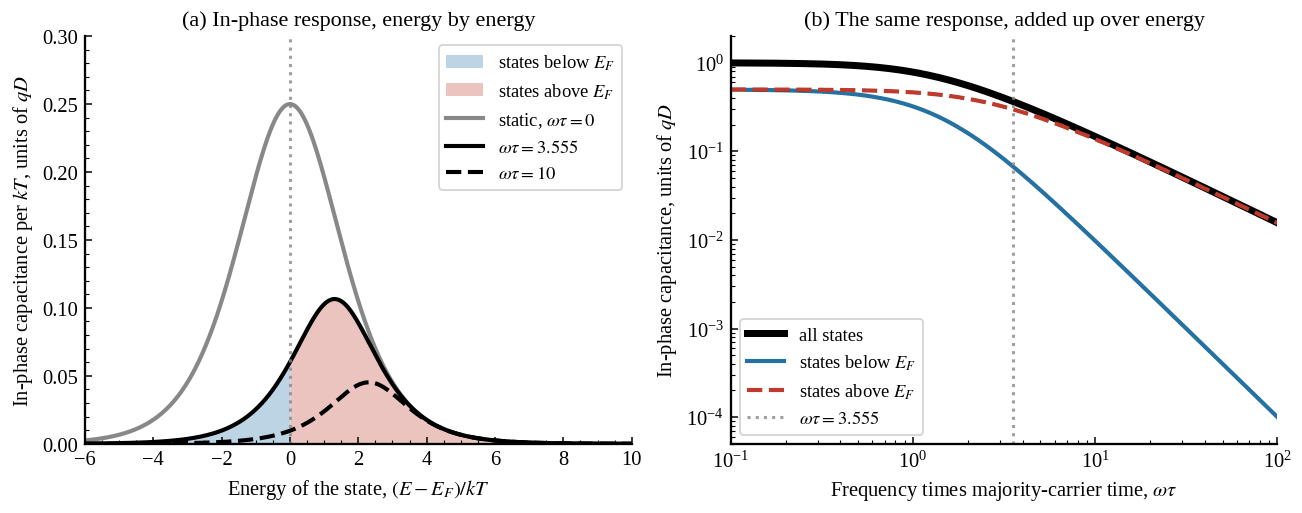

Start with the grey curve on the left. We have electron states at an oxide–silicon interface, n-type and in depletion, spread evenly in energy with density $D$. In this model they trade electrons only with the conduction band. Wobble the surface potential very slowly, and each state contributes $f(1-f)$, where $f$ is its equilibrium occupancy. States that are nearly always full or nearly always empty have little to give, so the curve is symmetric about the Fermi level.

Now raise the frequency: the solid black curve. The left flank collapses, while the far right still lies on the grey. Every empty state waits the same average time $\tau$ to catch an electron, but a state higher up gives its electron back sooner. Capture and emission rates add, and the relaxation time comes out as $f\tau$. High states are nearly empty, and therefore fast.

The dashed curve adds motion. A state keeps up as long as $\omega\tau f$ is below about 1. Well above the Fermi level $f\approx e^{-(E-E_F)/kT}$, so the edge of what can follow should climb as $kT\ln(\omega\tau)$. Test it: read the positions of the two black maxima and subtract. The prediction is $\ln(10/3.555)=1.03$.

So the response retreats uphill, into the exponential tail of the grey curve. Its width settles to a few $kT$, and its height shrinks as $1/\omega\tau$. The area must then do the same.

Areas are what the right-hand panel shows. The blue and red patches on the left have become the heights of the blue and red curves on the dotted line. Follow them to the right from there. Below the Fermi level every relaxation time lies between $\tau/2$ and $\tau$. There is no faster state to take over, so blue ends up falling as $1/(\omega\tau)^2$, as a single relaxation would. Red always has faster states in reserve, and falls only as $1/\omega\tau$. See which of the two the thick black total joins.

What does that cost in practice? The high-low method counts states by subtracting a high-frequency capacitance from the static one, with the oxide's contribution removed. Whatever still responds at the high frequency cancels out and goes uncounted. The thick curve is therefore the missed fraction.

Suppose you want to miss only 1 %. Find where blue crosses $10^{-2}$. The total hasn't got there even at the right-hand edge, where it stands at about 0.016. Continue it with its $1/\omega\tau$ slope and it arrives near $\omega\tau=160$, sixteen times the frequency that blue needed. That extension holds as long as the even spread of states reaches far enough above the Fermi level.

The slow approach to a full count is thus set by states that are almost always empty.